## Radiative cooling and thermal response of a wafer

A wafer of thickness $d$ loses heat by radiation from its front (f) and back (b) faces. The chain below derives its cooling law and its thermal time constant, and applies both to a sapphire wafer with a metallized back.

**Conventions and premises.** $T$ is the absolute temperature, $\sigma$ the Stefan–Boltzmann constant, $\rho$ the density and $c$ the heat capacity per mass, so that $\rho c$ is the heat capacity per volume. The total hemispherical emittances $\varepsilon_f$ and $\varepsilon_b$ are independent of temperature, and

$$S=\varepsilon_f+\varepsilon_b .$$

Both faces radiate freely: none of the emitted radiation returns to the wafer. There is no gas, no heat flows through the supports, and loss from the rim is left out. The metal film has no heat capacity and no thermal resistance in the model. The emittance $\varepsilon_f$ belongs to the coated wafer as a whole. It therefore includes radiation that starts at the metal or inside the sapphire and leaves through the front.

### Problem 1. From local heat flow to a single temperature

The heater is off and the surroundings are cold, which means that the wafer absorbs nothing from them. Each depth has a nonnegative net radiative loss, and all depths cool at the same rate. Find the energy balance of the wafer, and bound the temperature difference between any two depths. The thermal conductivity $k$ is uniform.

**Solution.** The two faces together emit the flux

$$Q=\sigma S T^4 .$$

The heat stored per area is lowered at this rate, so

$$\rho c d\,\frac{dT}{dt}=-\sigma S T^4. \tag{1}$$

Let $z$ run from the front, $z=0$, to the back, $z=d$. Let $E(z)$ be the part of the loss $Q$ that arises between the front and depth $z$, with any loss at the front surface included. Since no layer has a negative loss, $0\le E(z)\le Q$.

The layer between $0$ and $z$ gives up stored heat at the rate $Qz/d$ per area. It radiates $E(z)$, and conduction brings in $k\,\partial T/\partial z$ from the deeper side. Its balance is therefore

$$k\,\frac{\partial T}{\partial z}=E(z)-\frac{Qz}{d}.$$

For $z_1<z_2$, the bounds on $E$ give

$$-\int_{z_1}^{z_2}\frac{Qz}{d}\,dz\;\le\; k\,[T(z_2)-T(z_1)]\;\le\;\int_{z_1}^{z_2}Q\left(1-\frac zd\right)dz .$$

Each outer integral has magnitude at most $Qd/2$. Hence

$$|T(z_2)-T(z_1)|\le\frac{Qd}{2k}=\frac{\sigma S T^4 d}{2k}. \tag{2}$$

This bound does not depend on where in the wafer the radiation originates. It covers emission from the front surface, from the sapphire volume and from the metal alike. When the right side of (2) is small compared with $T$, one temperature describes the wafer and (1) is a closed equation for it.

### Problem 2. The cooling law

Solve (1) for constant $\rho c$ and the initial temperature $T_0$. Find the initial cooling rate and the time in which the absolute temperature halves.

**Solution.** Separation of the variables in (1) gives

$$\int_{T}^{T_0}\frac{dT'}{T'^4}=\frac{\sigma S}{\rho c d}\,t .$$

The integral equals $\tfrac13\left(T^{-3}-T_0^{-3}\right)$, so

$$\boxed{\;\frac1{T^3}-\frac1{T_0^3}=\frac{3\sigma(\varepsilon_f+\varepsilon_b)\,t}{\rho c d}\;} \tag{3}$$

With the time scale

$$t_0=\frac{\rho c d}{\sigma S T_0^3},$$

the explicit form is

$$T(t)=T_0\left(1+\frac{3t}{t_0}\right)^{-1/3}. \tag{4}$$

Its derivative at $t=0$ is $-T_0/t_0$, in agreement with (1). Setting $T=T_0/2$ in (3) gives $8-1=3t/t_0$, so the temperature halves in $7t_0/3$. The next halving starts from half the temperature. Since $t_0\propto T_0^{-3}$, it takes eight times as long.

### Problem 3. The time constant about a steady state

Now the heater and the surroundings supply a fixed absorbed flux $G$ per wafer area. The wafer has the steady temperature $\bar T$. Find how a small uniform deviation $\delta=T-\bar T$ decays, and identify the first term dropped.

**Solution.** The balance becomes

$$\rho c d\,\frac{dT}{dt}=G-\sigma S T^4,\qquad G=\sigma S\bar T^4 .$$

Subtracting the steady state gives, without approximation,

$$\rho c d\,\frac{d\delta}{dt}=-4\sigma S\bar T^3\,\delta\left(1+\frac{3\delta}{2\bar T}+\frac{\delta^2}{\bar T^2}+\frac{\delta^3}{4\bar T^3}\right).$$

For $|\delta|\ll\bar T$ the bracket is replaced by 1. Then

$$\delta(t)=\delta(0)\,e^{-t/\tau},\qquad
\boxed{\;\tau=\frac{\rho c d}{4\sigma(\varepsilon_f+\varepsilon_b)\,\bar T^3}\;} \tag{5}$$

The first dropped term has the relative size $3\delta/(2\bar T)$. The flux $G$ fixes $\bar T$, but it does not otherwise enter $\tau$, because its derivative with respect to the wafer temperature is zero.

The factor 4 comes from the derivative of $T^4$, which is $4T^3$. It separates the two time scales: at equal temperature and equal $\rho c$, $t_0=4\tau$. Free cooling from $T_0$ therefore starts at the rate $T_0/(4\tau)$, and the first halving of the temperature takes $28\tau/3$.

### Problem 4. The heat capacity of sapphire

Equations (3) and (5) need $\rho c$. Obtain it for sapphire from the crystal cell and the Debye temperature $\theta$. Treat the crystal as harmonic, with all vibrational modes in one Debye spectrum. Show that $\rho c$ rises with temperature.

**Solution.** The hexagonal cell of corundum has the volume $\tfrac{\sqrt3}{2}a_h^2c_h$, where $a_h$ and $c_h$ are its lattice constants. It holds six formula units of Al$_2$O$_3$, which are 30 atoms. The number of atoms per volume is

$$n=\frac{30}{\tfrac{\sqrt3}{2}a_h^2c_h}.$$

There are $3n$ modes per volume. Measure the mode frequency $\omega$ by $s=\hbar\omega/(k_B\theta)$, which runs from 0 to 1. The Debye spectrum gives the fraction $3s^2\,ds$ of the modes to the interval $ds$. A mode has the thermal energy $k_B\theta s/(e^{s\theta/T}-1)$, and the derivative of this energy with respect to $T$ is

$$k_B\left[\frac{s\theta/2T}{\sinh(s\theta/2T)}\right]^2 .$$

Summing over the modes gives

$$\rho c=3nk_B\,D\!\left(\frac{\theta}{T}\right),\qquad
D(x)=3\int_0^1 s^2\left[\frac{sx/2}{\sinh(sx/2)}\right]^2ds. \tag{6}$$

A harmonic crystal has no thermal expansion, so its heat capacities at constant pressure and constant volume coincide. Since $\sinh(u)/u$ increases with $u>0$, $D$ falls with $x=\theta/T$. Thus $\rho c$ rises with $T$ towards $3nk_B$.

The compiled lattice constants are $a_h=$ 4.7589 Å and $c_h=$ 12.991 Å (Lallet 2009), and the compiled Debye temperature is 1047 K (Wikipedia). They give $n=$ 1.18 × 10²³ cm$^{-3}$. At 1000 K, $D=$ 0.947 and

$\rho c=$ 4.62 J cm$^{-3}$ K$^{-1}$.

This is the value of the Debye model with the cell volume held fixed.

### Problem 5. A sapphire wafer with a metallized back

A sapphire wafer of thickness 0.43 mm is at 1000 K. Its emittances are assumed to be $\varepsilon_f=$ 0.5 and $\varepsilon_b=$ 0.1, and its thermal conductivity is assumed to be $k=$ 5 W m$^{-1}$ K$^{-1}$.

(a) Check that one temperature suffices during free cooling.

(b) Find the initial cooling rate and the times to reach 800 K, 600 K and 500 K with cold surroundings.

(c) Find the time constant at a steady temperature of 1000 K.

(d) Test the cooling times against a calculation with the temperature-dependent $\rho c$ and with walls at 300 K.

**Solution.**

**(a)** With $S=$ 0.600, the wafer emits $Q=$ 34.0 kW m$^{-2}$ at the start. The bound (2) is 1.46 K, less than one percent of $T_0$. At the assumed fixed $k$, it falls as $T^4$ during cooling. Equation (1) therefore applies to the model wafer with this bound on its internal temperature differences.

**(b)** The heat capacity per area, with $\rho c$ taken at $T_0$, is $\rho c d=$ 1990 J m$^{-2}$ K$^{-1}$. The time scale is $t_0=$ 58.4 s, and the initial cooling rate is

$T_0/t_0=$ 17.1 K s$^{-1}$.

Solving (3) for the time gives

$$t=\frac{t_0}{3}\left[\left(\frac{T_0}{T}\right)^3-1\right].$$

The results stand in the second column of the table under (d).

**(c)** Equation (5) gives

$\tau=$ 14.6 s.

Suppose that a disturbance leaves the wafer 10 K above its steady temperature. The deviation falls to 1 K after $\tau\ln[\delta(0)/\delta(t)]=$ 33.6 s. The first term dropped in (5) has an initial relative size of 1.50 percent.

In the heated steady state the wafer is also nearly uniform. Let $A(z)$ be the part of $G$ absorbed between the front and depth $z$. Then $k\,\partial T/\partial z=E-A$, with $E$ and $A$ both between 0 and $G$. Two depths differ by at most $Gd/k$, which is twice the bound in (a) because $G=Q$ at this temperature.

**(d)** Let the walls surround the wafer as a black enclosure at $T_w$, and let each face absorb their radiation with an absorptance equal to its emittance. The absorbed flux is then $\sigma S T_w^4$, and the cooling time becomes

$$t_w=\frac{d}{\sigma S}\int_{T}^{T_0}\frac{\rho c(T')}{T'^4-T_w^4}\,dT'. \tag{7}$$

The two changes act in opposite directions. The falling heat capacity shortens the time, and the radiation from the walls lengthens it. Since $\rho c(T)\le\rho c(T')\le\rho c(T_0)$ over the integration range, (7) lies within the bounds

$$\frac{\rho c(T)}{\rho c(T_0)}\,t\;\le\;t_w\;\le\;\frac{t}{1-(T_w/T)^4},$$

where $t$ is the time from (3) with $\rho c$ at $T_0$. The last column of the table gives the time constant (5) for a wafer held steadily at the temperature in the first column, with $\rho c$ from (6) at that temperature.

| $T$ (K) | $t$ from (3) (s) | $t_w$ from (7) (s) | $\tau(T)$ (s) |
|---|---|---|---|
| 800 | 18.6 | 18.5 | 27.7 |
| 600 | 70.6 | 69.5 | 61.6 |
| 500 | 136 | 133 | 100 |

For these three temperatures, $t$ and $t_w$ differ by less than 5 percent.

The cooling curve is steepest at the start and flattens as the wafer cools. It shows (4) for the wafer of thickness 0.43 mm with $\varepsilon_f=$ 0.5, $\varepsilon_b=$ 0.1, cold surroundings and $\rho c$ held at its value at 1000 K. The points mark the times $t_w$ from (7), with the temperature-dependent $\rho c$ and walls at 300 K, and they lie close to the curve.

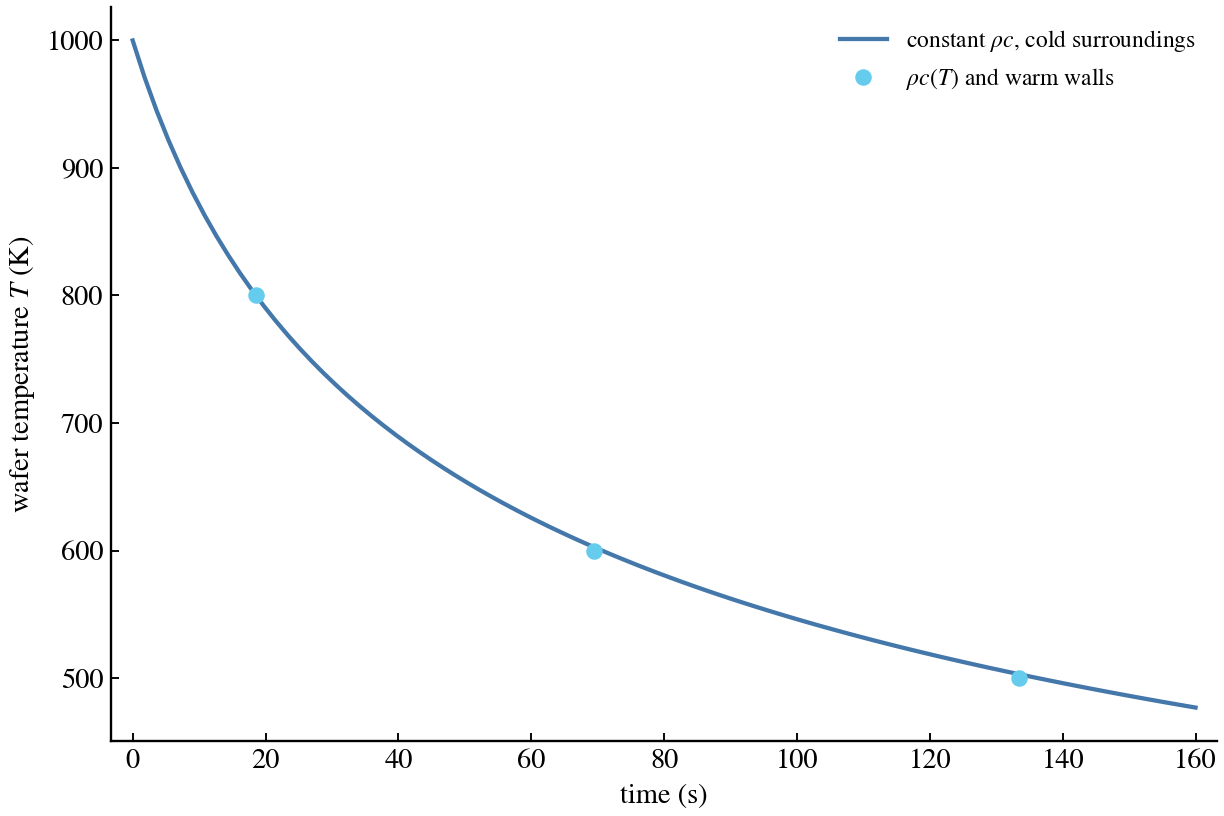

The metallized back enters through $S$. If the back had the emittance of the front, with $\varepsilon_f$ unchanged, $S$ would be $2\varepsilon_f$. Both $t$ and $\tau$ are proportional to $1/S$, so the low emittance of the back lengthens them by the factor $2\varepsilon_f/(\varepsilon_f+\varepsilon_b)=$ 1.67. The times are those of the model with its assumed emittances. For other constant emittances, they scale with $1/S$.